# Appendix: The screw dislocation in a rod and the Eshelby twist

A straight screw dislocation lies on the axis of a long circular rod of length $L$ and outer radius $R$. The material is linear elastic, strains are small and body forces are absent. In Problems 1 to 5 it is also isotropic, with shear modulus $\mu$. The core $r<r_0$ is left out of the elastic body, and the surface $r=r_0$ is free of traction, as is the outer surface $r=R$.

Cylindrical coordinates $(r,\theta,z)$ have $z$ along the dislocation. The Burgers vector has length $b>0$, and its sign is fixed by the rule that $u_z$ rises by $b$ in one counterclockwise turn about $+z$. Shear strains $\gamma$ are engineering strains, so that $\sigma=\mu\gamma$. The twist per length $\alpha$ is positive if cross sections turn counterclockwise with increasing $z$. Energies $W$ count the material between $r_0$ and $R$.

## Problem 1. The Volterra field

The rod is cut along the half plane $\theta=0$, the two faces are shifted by $b$ relative to each other along $z$, and they are rejoined. Find a displacement field $u_z(\theta)$, with $u_r=u_\theta=0$, that satisfies equilibrium and leaves both cylindrical surfaces free. Find its stress.

**Solution.** With $u_z$ independent of $z$, the nonzero strains can be

$$\gamma_{rz}=\frac{\partial u_z}{\partial r},\qquad \gamma_{\theta z}=\frac1r\frac{\partial u_z}{\partial\theta}.$$

Equilibrium along $z$ then requires $\nabla^2u_z=0$. For a function of $\theta$ alone this reads

$$\frac{1}{r^2}\frac{d^2u_z}{d\theta^2}=0,$$

so $u_z$ is linear in $\theta$. The jump $u_z(2\pi)-u_z(0)=b$ fixes the slope, and a rigid shift removes the constant:

$$u_z=\frac{b\,\theta}{2\pi}.$$

The stress follows as

$$\sigma_{\theta z}=\frac{\mu b}{2\pi r},\qquad \sigma_{rz}=0,$$

and all other components vanish. On a cylindrical surface the traction consists of $\sigma_{rr}$, $\sigma_{r\theta}$ and $\sigma_{rz}$. All three are zero, so both surfaces are free. The stress is the same on both sides of the cut, so the rejoined faces are in equilibrium.

## Problem 2. Energy of the untwisted rod

Find the elastic energy per length of the field of Problem 1, first from the energy density and then from the work done at the cut.

**Solution.** The energy density is $\sigma_{\theta z}^2/2\mu$. Integration over the cross section gives

$$\frac{W_0}{L}=\int_{r_0}^{R}\frac{1}{2\mu}\left(\frac{\mu b}{2\pi r}\right)^2 2\pi r\,dr=\frac{\mu b^2}{4\pi}\int_{r_0}^{R}\frac{dr}{r}=\frac{\mu b^2}{4\pi}\ln\frac{R}{r_0}.$$

For the second route, let the relative shift of the faces grow from 0 to $b$. The traction on the cut grows in proportion, so its mean over the process is half the final value:

$$\frac{W_0}{L}=\frac b2\int_{r_0}^{R}\sigma_{\theta z}\,dr=\frac{\mu b^2}{4\pi}\ln\frac{R}{r_0}.$$

The two agree because no other surface does work. The cylindrical surfaces carry no traction. On the end faces the traction points along $\theta$, while the displacement points along $z$.

## Problem 3. The torque at the ends

The field of Problem 1 has no rotation of the cross sections. Find the torque that must act on the end faces to maintain it.

**Solution.** On the upper end face, whose outward normal is $+z$, the traction is $\sigma_{\theta z}$ in the direction of increasing $\theta$. Its lever arm is $r$, so the torque is

$$M_0=\int_{r_0}^{R}r\,\frac{\mu b}{2\pi r}\,2\pi r\,dr=\frac{\mu b}{2}\left(R^2-r_0^2\right).$$

The lower face carries the opposite torque. The resultant force on each face vanishes, since the traction has constant size on each circle and its direction turns through a full circle. For $r_0/R\to0$ the torque tends to $\mu bR^2/2$.

The side surfaces are thus free, but the ends are not: the Volterra field belongs to a rod whose ends are held against rotation.

## Problem 4. The Eshelby twist

The end torque is removed. Find the twist per length and the new stress.

**Solution.** Add the displacement of uniform torsion, $u_\theta=\alpha rz$. It contributes the strain $\gamma_{\theta z}=\alpha r$ and no other strain. The total stress is

$$\sigma_{\theta z}=\frac{\mu b}{2\pi r}+\mu\alpha r .$$

The added part satisfies equilibrium and leaves the cylindrical surfaces free. The torque becomes

$$M=M_0+\mu J\alpha,\qquad J=\int_{r_0}^{R}r^2\,2\pi r\,dr=\frac{\pi}{2}\left(R^4-r_0^4\right).$$

Setting $M=0$ gives

$$\alpha=-\frac{M_0}{\mu J}=-\frac{b\,(R^2-r_0^2)}{\pi\,(R^4-r_0^4)}=-\frac{b}{\pi\,(R^2+r_0^2)}.$$

In the limit $r_0/R\to0$ the magnitude is

$$|\alpha|=\frac{b}{\pi R^2}.$$

The shear modulus has cancelled. The twist per length is the Burgers vector divided by the area of the cross section, and its sign changes with that of the dislocation.

In the same limit the stress of the free rod is

$$\sigma_{\theta z}=\frac{\mu b}{2\pi r}\left(1-\frac{2r^2}{R^2}\right).$$

It changes sign at $r=R/\sqrt2$. At the outer surface it equals $-\mu b/(2\pi R)$, the negative of its value before the release. The inner and outer parts of the section carry opposite torques that cancel.

The plot below shows the stress $\sigma_{\theta z}$, in units of $\mu b/(2\pi R)$, against $r/R$ for held and for free ends, both in the limit $r_0/R\to0$. The curves draw together towards the axis, where the dislocation's own stress dominates, and separate towards the outer surface, where they reach opposite values.

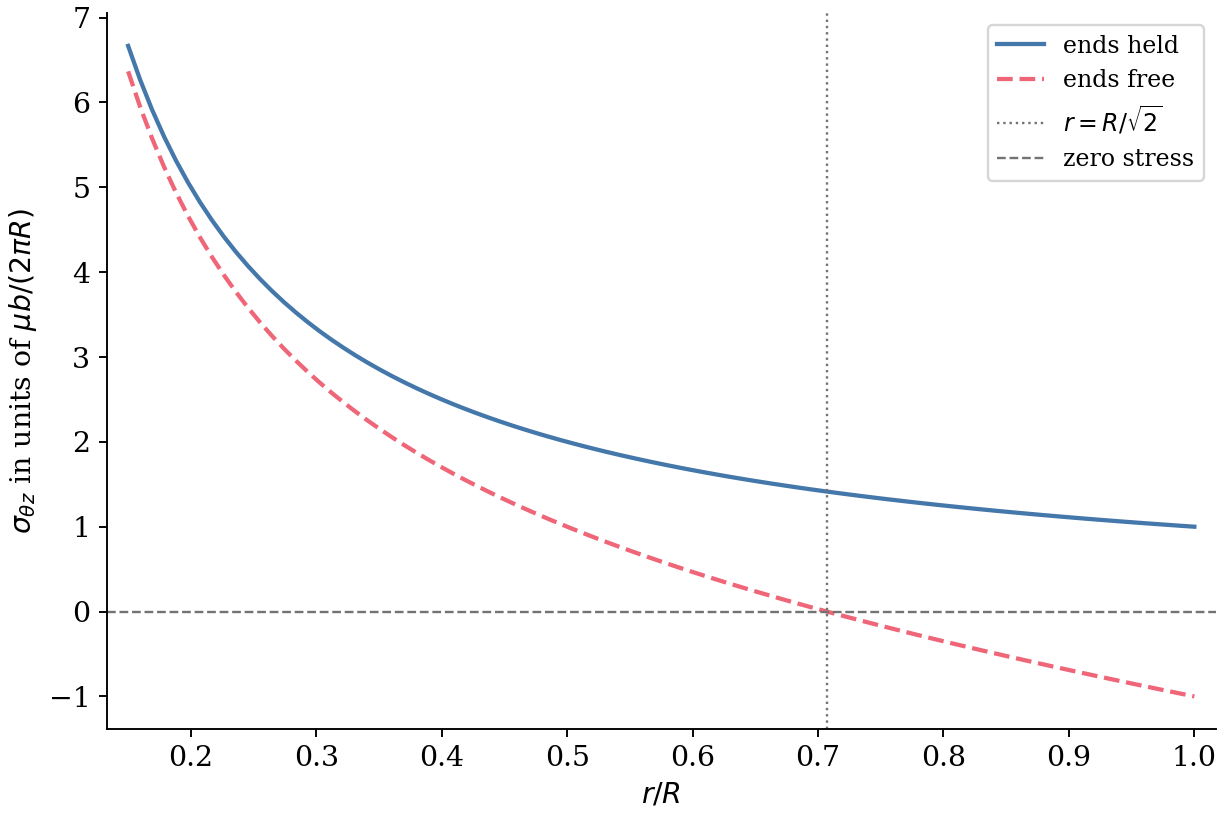

The end faces now have zero resultant force and torque, although the traction does not vanish point by point. By Saint-Venant's principle, the solution therefore describes the part of a long rod, $L\gg R$, that lies away from its ends.

## Problem 5. Energy of the free rod

Find the energy per length after the release.

**Solution.** Squaring the total stress of Problem 4 and integrating over the section gives a quadratic function of the twist:

$$\frac{W(\alpha)}{L}=\frac{W_0}{L}+M_0\,\alpha+\frac12\mu J\alpha^2 .$$

The middle term is the cross term of the dislocation and torsion stresses. The derivative with respect to $\alpha$ is the torque $M$, so the torque-free state is the minimum. There

$$\frac{W}{L}=\frac{W_0}{L}-\frac{M_0^2}{2\mu J}.$$

Insertion of $M_0$ and $J$ gives

$$\frac{M_0^2}{2\mu J}=\frac{\mu^2b^2(R^2-r_0^2)^2/4}{\pi\mu\,(R^4-r_0^4)}=\frac{\mu b^2}{4\pi}\,\frac{R^2-r_0^2}{R^2+r_0^2},$$

and hence

$$\frac{W}{L}=\frac{\mu b^2}{4\pi}\left[\ln\frac{R}{r_0}-\frac{R^2-r_0^2}{R^2+r_0^2}\right].$$

For $r_0\ll R$ the fraction tends to 1:

$$\frac{W}{L}=\frac{\mu b^2}{4\pi}\left[\ln\frac{R}{r_0}-1\right].$$

The work at the cut gives the same result. With zero end torque, the end tractions do no net work on the rotation of the faces, so

$$\frac WL=\frac b2\int_{r_0}^{R}\left(\frac{\mu b}{2\pi r}+\mu\alpha r\right)dr=\frac{\mu b^2}{4\pi}\ln\frac R{r_0}+\frac{\mu b\,\alpha}{4}\left(R^2-r_0^2\right),$$

and the value of $\alpha$ from Problem 4 reproduces the bracket above.

## Problem 6. Shear moduli for a $\tfrac12\langle110\rangle$ screw in a cubic crystal

A cubic crystal has the elastic constants $C_{11}$, $C_{12}$, $C_{44}$. Let the dislocation line $z$ be along $[110]$, with $x$ along $[001]$ and $y$ along $[1\bar10]$. Find the stress produced by the strains $\gamma_{xz}$ and $\gamma_{yz}$.

**Solution.** Referred to the cube axes 1, 2, 3, the unit vectors are

$$\mathbf e_x=(0,0,1),\quad \mathbf e_y=\frac{(1,-1,0)}{\sqrt2},\quad \mathbf e_z=\frac{(1,1,0)}{\sqrt2}.$$

The strain $\gamma_{yz}$ has the tensor components $\varepsilon_{11}=-\varepsilon_{22}=\gamma_{yz}/2$. The strain $\gamma_{xz}$ has $\varepsilon_{13}=\varepsilon_{23}=\gamma_{xz}/(2\sqrt2)$. Hooke's law in the cube axes gives

$$\sigma_{11}=-\sigma_{22}=\frac{C_{11}-C_{12}}{2}\,\gamma_{yz},\qquad \sigma_{13}=\sigma_{23}=\frac{C_{44}}{\sqrt2}\,\gamma_{xz},$$

with $\sigma_{33}=\sigma_{12}=0$. Turned back to $x,y,z$, this is

$$\sigma_{xz}=\mu_1\gamma_{xz},\quad \sigma_{yz}=\mu_2\gamma_{yz},\quad \mu_1=C_{44},\quad \mu_2=\frac{C_{11}-C_{12}}2,$$

and no other component appears. The crystal thus responds to these shears with two moduli and no coupling to other stresses.

## Problem 7. The twist with two shear moduli

Show that the results of Problems 2 to 5 carry over to this crystal if the circular section is replaced by a suitable ellipse of the same area.

**Solution.** Define

$$\mu_s=\sqrt{\mu_1\mu_2},\qquad \lambda=\left(\frac{\mu_1}{\mu_2}\right)^{1/4},$$

so that $\mu_1=\mu_s\lambda^2$ and $\mu_2=\mu_s/\lambda^2$. Introduce scaled coordinates by $x=\lambda X$ and $y=Y/\lambda$. Areas are unchanged, $dx\,dy=dX\,dY$. Equilibrium along $z$ becomes

$$\mu_1\frac{\partial^2u_z}{\partial x^2}+\mu_2\frac{\partial^2u_z}{\partial y^2}=\mu_s\left(\frac{\partial^2u_z}{\partial X^2}+\frac{\partial^2u_z}{\partial Y^2}\right)=0 .$$

It is solved by $u_z=b\Theta/2\pi$, where $\Theta$ is the polar angle in the $(X,Y)$ plane. A twist adds $u_x=-\alpha zy$ and $u_y=\alpha zx$. The scaled stresses $S_X=\sigma_{xz}/\lambda$ and $S_Y=\lambda\sigma_{yz}$ are then

$$S_X=\mu_s\left(\frac{\partial u_z}{\partial X}-\alpha Y\right),\qquad S_Y=\mu_s\left(\frac{\partial u_z}{\partial Y}+\alpha X\right).$$

This is the isotropic field with modulus $\mu_s$. Three quantities remain to be compared.

1. **Energy density:** $\sigma_{xz}^2/2\mu_1+\sigma_{yz}^2/2\mu_2=(S_X^2+S_Y^2)/2\mu_s$.
2. **Torque density:** $x\sigma_{yz}-y\sigma_{xz}=XS_Y-YS_X$.
3. **Side traction:** the circle $X^2+Y^2=R^2$ is the ellipse $x^2/\lambda^2+\lambda^2y^2=R^2$, with normal proportional to $(X/\lambda,\lambda Y)$. The traction is proportional to $XS_X+YS_Y$, which vanishes for both parts of the field.

The rod with semi-axes $\lambda R$ and $R/\lambda$, and a core boundary of the same shape with semi-axes $\lambda r_0$ and $r_0/\lambda$, therefore obeys the earlier formulas with $\mu$ replaced by $\mu_s$. The area of its outer ellipse is $\pi R^2$. For $r_0\ll R$ the twist is again $b$ divided by this area.

## Problem 8. A $\tfrac12\langle110\rangle$ screw in annealed aluminium

An annealed aluminium crystal has a given dislocation density $n=$ 10¹⁰ m⁻². Each dislocation is assigned the area $1/n$, and its cell is modelled as the elliptical rod of Problem 7 with that area and free sides. The compiled room-temperature elastic constants listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The lattice parameter is assumed to be 0.4 nm and the core radius $r_0$ is assumed to be 0.3 nm. Find the energy per length with the ends of the cell held and with the ends free, and the twist of a free rod 1 mm long.

**Solution.** *Moduli.* Problem 6 gives $\mu_1=$ 28.34 GPa and $\mu_2=$ 23.17 GPa. Their geometric mean is $\mu_s=$ 25.62 GPa, and the ratio of the axes of the ellipse is $\lambda^2=$ 1.106.

*Lengths.* The vector $\tfrac12[110]$ has the length $b=a/\sqrt2=$ 0.283 nm, with $a$ the lattice parameter. The condition $\pi R^2=1/n$ gives

$$R=\frac{1}{\sqrt{\pi n}},$$

which is 5.64 µm. Hence $\ln(R/r_0)=$ 9.84. The fraction in the bracket of Problem 5 differs from 1 by $2r_0^2/(R^2+r_0^2)=$ 5.7 × 10⁻⁹, so the form for $r_0\ll R$ applies.

*Energies.* The common prefactor $\mu_sb^2/4\pi$ is 1.02 eV/nm. The two end conditions give:

| Ends of the cell | Bracket | $W/L$ (eV/nm) |
|---|---|---|
| held against rotation | $\ln(R/r_0)$ | 10.0 |
| free of torque | $\ln(R/r_0)-1$ | 9.00 |

The release lowers the energy by one prefactor, which is 10.2 % of the held value.

*Twist.* With $\pi R^2=1/n$, the twist per length becomes

$$|\alpha|=\frac{b}{\pi R^2}=bn,$$

which is 2.83 rad/m. Over the given length, which is 177 times $R$, the end faces turn relative to each other by 0.162 degrees.

*Role of the density.* Substituting $R$ in the held energy gives

$$\frac{W_0}{L}=\frac{\mu_sb^2}{8\pi}\ln\frac{1}{\pi n r_0^2}.$$

A tenfold density lowers this energy per length by $(\mu_sb^2/8\pi)\ln10=$ 1.17 eV/nm, while it raises the twist of a free cell tenfold. If every cell is held against rotation and the cell energies are added, the stored energy per volume is $nW_0/L=$ 16.1 J/m³.

These values belong to the cell model with the assumed lattice parameter and core radius. Within it, the held value applies to a cell whose surroundings prevent its rotation, and the lower value to a separate rod of the same section with torque-free ends.